Why does the hard-sphere equation of state stop at the second virial coefficient in infinite dimensions?

I would like to derive B₂ and B₃ for hard spheres in d dimensions and get from them to the Frisch–Rivier–Wyler limit, in which Z = 1 + 2^(d−1)η and the direct correlation function equals the Mayer function. Why should a small B₃ say anything about the higher coefficients? And what are the numbers for d = 50, with 2^d η of order d?

Answer

Every Mayer graph beyond the single bond contains a closed loop. The probability that a loop closes is at most that for a triangle, which fixes B₃ and falls exponentially with d. Here are the steps.

1. Premises and notation

Take a uniform classical fluid of hard spheres of diameter σ, at number density ρ, in the thermodynamic limit. Write Z = P/(ρk_BT), with P the pressure and T the temperature. The Mayer function is f(r) = −θ(r), where θ = 1 for r < σ and θ = 0 otherwise.

A ball of radius R has volume v(d)R^d, with v(d) = π^(d/2)/Γ(d/2 + 1). The excluded volume V, the packing fraction η and a scaled density x are

V = ∫θ dᵈr = v(d)σ^d,   η = ρv(d)(σ/2)^d,   x = ρV = 2^d η.

We use Mayer's expansion,

Z = 1 + Σ(n ≥ 2) Bₙρ^(n−1),   Bₙ = −[(n − 1)/n!] Σ_g W(g).   (1)

The graphs g have n labelled points, are connected, and stay connected when any one point is removed. W(g) is the integral over n − 1 of the points of a product with one factor f per bond.

The direct correlation function is c(r) = Σ(n ≥ 2) cₙ(r). The term cₙ is the sum of the same graphs with points 1 and 2 held a distance r apart and the others integrated with the weight ρ^(n−2)/(n − 2)!. In particular c₂ = f.

2. The second coefficient

For n = 2 the graph is a single bond with W = −V. Hence B₂ = V/2 and

B₂ρ = x/2 = 2^(d−1)η.   (2)

3. The third coefficient

For n = 3 the graph is a triangle. Integrating over its third point gives the volume common to two balls of radius σ whose centres are r = sσ apart. Call this volume Vω(s); it vanishes for s ≥ 2.

A slice through a ball at distance tσ from its centre is a (d − 1)-dimensional ball of radius σ√(1 − t²). Its volume is proportional to

w(t) = (1 − t²)^((d−1)/2).

The whole ball is two halves with 0 < t < 1, and the common volume is two caps with s/2 < t < 1. Therefore

ω(s) = (1/N) ∫[s/2, 1] w dt = I_(1−s²/4)((d + 1)/2, 1/2),   (3)

N = ∫[0, 1] w dt = √π Γ((d + 1)/2)/(2Γ(d/2 + 1)).

Here I_z(a, b) is the regularised incomplete beta function: the integral of u^(a−1)(1 − u)^(b−1) from 0 to z, divided by the same integral from 0 to 1. The second form of (3) follows from u = 1 − t².

The remaining bond restricts s to s < 1, and the volume element is dᵈr = V·d·s^(d−1) ds. The three bonds give a minus sign that cancels the one in (1), so

B₃ = V²p/3,   p = d·∫[0, 1] s^(d−1) ω(s) ds.   (4)

Since ω′(s) = −w(s/2)/(2N), integration by parts gives

p = ω(1) + (1/(2N)) ∫[0, 1] s^d (1 − s²/4)^((d−1)/2) ds.

The substitution s = 2 sin(φ/2) turns the last integral into ∫[0, π/3] (sin φ)^d dφ. The substitution t = cos φ in (3) shows that this equals Nω(1). Thus p = (3/2)ω(1), and

B₃/B₂² = 4p/3 = 2 I_(3/4)((d + 1)/2, 1/2).   (5)

This is 1 for d = 1 and 5/8 for d = 3.

4. Decay with dimension

Put A = ∫[1/2, 1] w dt, so that ω(1) = A/N and B₃/B₂² = 2ω(1). The derivative of (1 − t²)^((d+1)/2) is −(d + 1)tw, so another integration by parts gives

(d + 1)A = 2(3/4)^((d+1)/2) − ∫[1/2, 1] w·(1 − t²)/t² dt.

On this interval (1 − t²)/t² lies between 0 and 3, so the ratio of the last integral to A also lies between 0 and 3. Hence

2(3/4)^((d+1)/2)/(d + 4) ≤ A ≤ 2(3/4)^((d+1)/2)/(d + 1).

Stirling's formula gives N ∼ √(π/(2d)), where ∼ means that the ratio tends to 1 as d → ∞. It follows that

B₃/B₂² ∼ √(24/(πd)) (3/4)^(d/2).   (6)

How fast does the third coefficient fade with dimension, and how soon does (6) describe it? The plot shows B₃/B₂², which depends on d alone, from the exact result (5) and the asymptotic form (6) on a logarithmic scale. The exact ratio starts at 1 for d = 1 and falls almost exponentially at large d, while (6) approaches it from above and is too large by only 6.7% at the marked dimension d = 50.

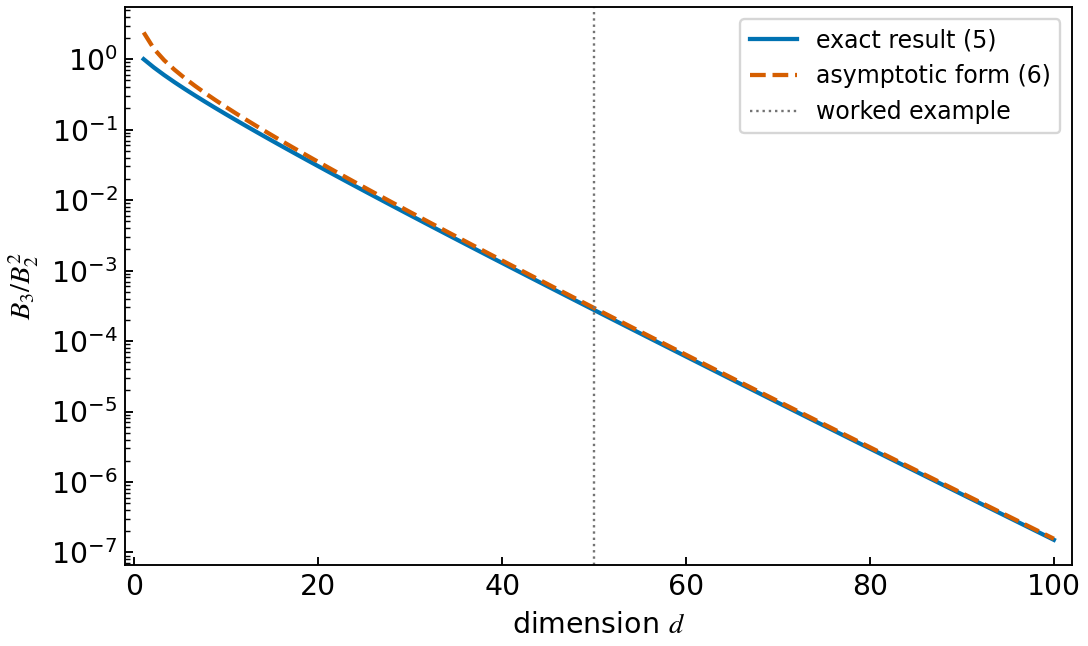

5. The triangle bounds every higher graph

Each graph in (1) with n ≥ 3 contains a cycle of m ≥ 3 points. Its |W| is the integral of a product of factors θ, and deleting a bond cannot lower that integral, because 0 ≤ θ ≤ 1.

Keep the cycle, and delete bonds until the other n − m points hang from it as trees. Integrating these points from the tips inward gives a factor V each. The cycle gives V^(m−1)pₘ, where pₘ is the probability that m − 1 independent vectors, each uniform in the ball of radius σ, have a sum shorter than σ. By (4), p₃ = p.

The sum of the first two vectors has probability density ω(r/σ)/V, which does not increase with r. Among all balls of radius σ, the one centred at the origin therefore holds the most probability: displacing it exchanges a region with r < σ for an equal volume with r > σ. The other m − 3 vectors act as such a displacement. Averaging over them gives

pₘ ≤ p,   and so   |W(g)| ≤ V^(n−1)p.   (7)

Let Mₙ be the number of graphs on n points, which is independent of d. Integrating the modulus of a graph of cₙ over r gives |W(g)| again, times the weight. For n ≥ 3 we therefore have

|Bₙ|ρ^(n−1) ≤ [(n − 1)/n!] Mₙ x^(n−1) p,

(1/V) ∫|cₙ| dᵈr ≤ [1/(n − 2)!] Mₙ x^(n−2) p.   (8)

By (5) and (6), both bounds vanish as d → ∞ at fixed x. Thus, order by order in the density,

Z → 1 + 2^(d−1)η,   D ≡ (1/V) ∫|c − f| dᵈr → 0.   (9)

The convergence of c to f is meant in this integrated sense. At the single point r = 0, the term c₃ = −xθ(r)ω(r/σ) equals −x for every d.

To pass from the terms of Z to their sum, use the Lebowitz–Penrose theorem. For a non-negative pair potential with ∫|f| dᵈr = V, it implies in any dimension that |Bₙ|ρ^(n−1) ≤ (7x)^(n−1) and that the series (1) gives the pressure for x < 1/7. The terms are then bounded by a geometric series independent of d. Dominated convergence proves Z → 1 + x/2 for x < 1/7.

6. Densities with x of order d

For larger x we add a premise, which defines the ring model: the fluid stays uniform, the graphs with n ≥ 3 are restricted to simple rings, and their sum is continued analytically in x.

The Fourier transform of θ is VΛ(q), where q = kσ for wave number k, and

Λ(q) = Γ(ν + 1)(2/q)^ν J_ν(q),   ν = d/2,

with J_ν the Bessel function. Since θ ≥ 0, we have |Λ| ≤ Λ(0) = 1. Define

⟨F⟩ = V ∫F dᵈk/(2π)^d = [d·v(d)²/(2π)^d] ∫[0, ∞] F q^(d−1) dq.

The convolution theorem gives pₘ = ⟨Λ^m⟩. There are (n − 1)!/2 labelled rings on n points, so they contribute −[(n − 1)/(2n)]⟨(−xΛ)ⁿ⟩/x to Z. Summing over n ≥ 3 for x < 1 gives

Z = 1 + x/2 + ΔZ,   ΔZ = ⟨G(xΛ)⟩/x,

G(y) = (1/2)[y²/2 + y/(1 + y) − ln(1 + y)].   (10)

This expression continues to larger x as long as 1 + xΛ > 0 for all q.

To control that condition, use two properties of J_ν: it is positive for 0 < q ≤ ν, and |J_ν| ≤ 1. Wherever Λ is negative we thus have q > ν, and

−Λ ≤ λ ≡ Γ(ν + 1)(2/ν)^ν ∼ √(πd) (2/e)^(d/2).

We require

xλ ≤ 1/2,   (11)

which ensures y = xΛ ≥ −1/2. Because λ falls exponentially, (11) is met at large d when x is fixed or proportional to d.

Both sides of the following identity vanish at y = 0 and have the same derivative:

G(y) = y³/3 − (1/2) ∫[0, y] t³(3 + 2t)/(1 + t)² dt.

For t ≥ −1/2 the factor (3 + 2t)/(1 + t)² lies between 0 and 8. Hence y³/3 − y⁴ ≤ G(y) ≤ y³/3 for either sign of y. Inserting this into (10), with x²p/3 = B₃ρ², gives

B₃ρ² − x³p₄ ≤ ΔZ ≤ B₃ρ².   (12)

Now consider c. Two fixed points cut a ring into two paths. Let χ(r) be the sum of all chains of f bonds with at least one interior point, each interior point weighted by ρ. Its transform is a geometric series with sum VxΛ²/(1 + xΛ). Either one path is the direct bond, or both are chains and can be interchanged, so

c = f + fχ + χ²/2.

Parseval's theorem and (11) give

(1/V) ∫χ² dᵈr = x²⟨Λ⁴/(1 + xΛ)²⟩ ≤ 4x²p₄.

The Cauchy–Schwarz inequality then bounds (1/V) ∫|fχ| dᵈr by 2x√p₄. Therefore

D ≤ 2x√p₄ + 2x²p₄.   (13)

Since p₄ ≤ p and p falls exponentially, the bounds (12) and (13) tend to zero. In the ring model, Z − (1 + 2^(d−1)η) → 0 and D → 0 for any fixed x and also for x proportional to d.

7. Numbers for d = 50

Take x = 2^d η = 50. The packing fraction is η = 4.44 × 10⁻¹⁴, and (2) gives B₂ρ = 25. The limiting equation of state gives Z = 26.

Equation (5) gives B₃/B₂² = 2.76 × 10⁻⁴, compared with 2.94 × 10⁻⁴ from the asymptotic form (6). The third virial term is B₃ρ² = 0.172.

For the ring model, xλ = 0.293, so (11) holds. The ring of four points consists of two overlap volumes joined at their ends, so

p₄ = d·∫[0, 2] s^(d−1) ω(s)² ds = 5.20 × 10⁻⁷.

The lower and upper bounds in (12) are then 0.107 and 0.172. Evaluating the integral (10) gives ΔZ = 0.154, between them, and the bound (13) on D evaluates to 0.075.

The ring model thus gives Z = 26.15, which exceeds the limiting value 1 + 2^(d−1)η by 0.59%.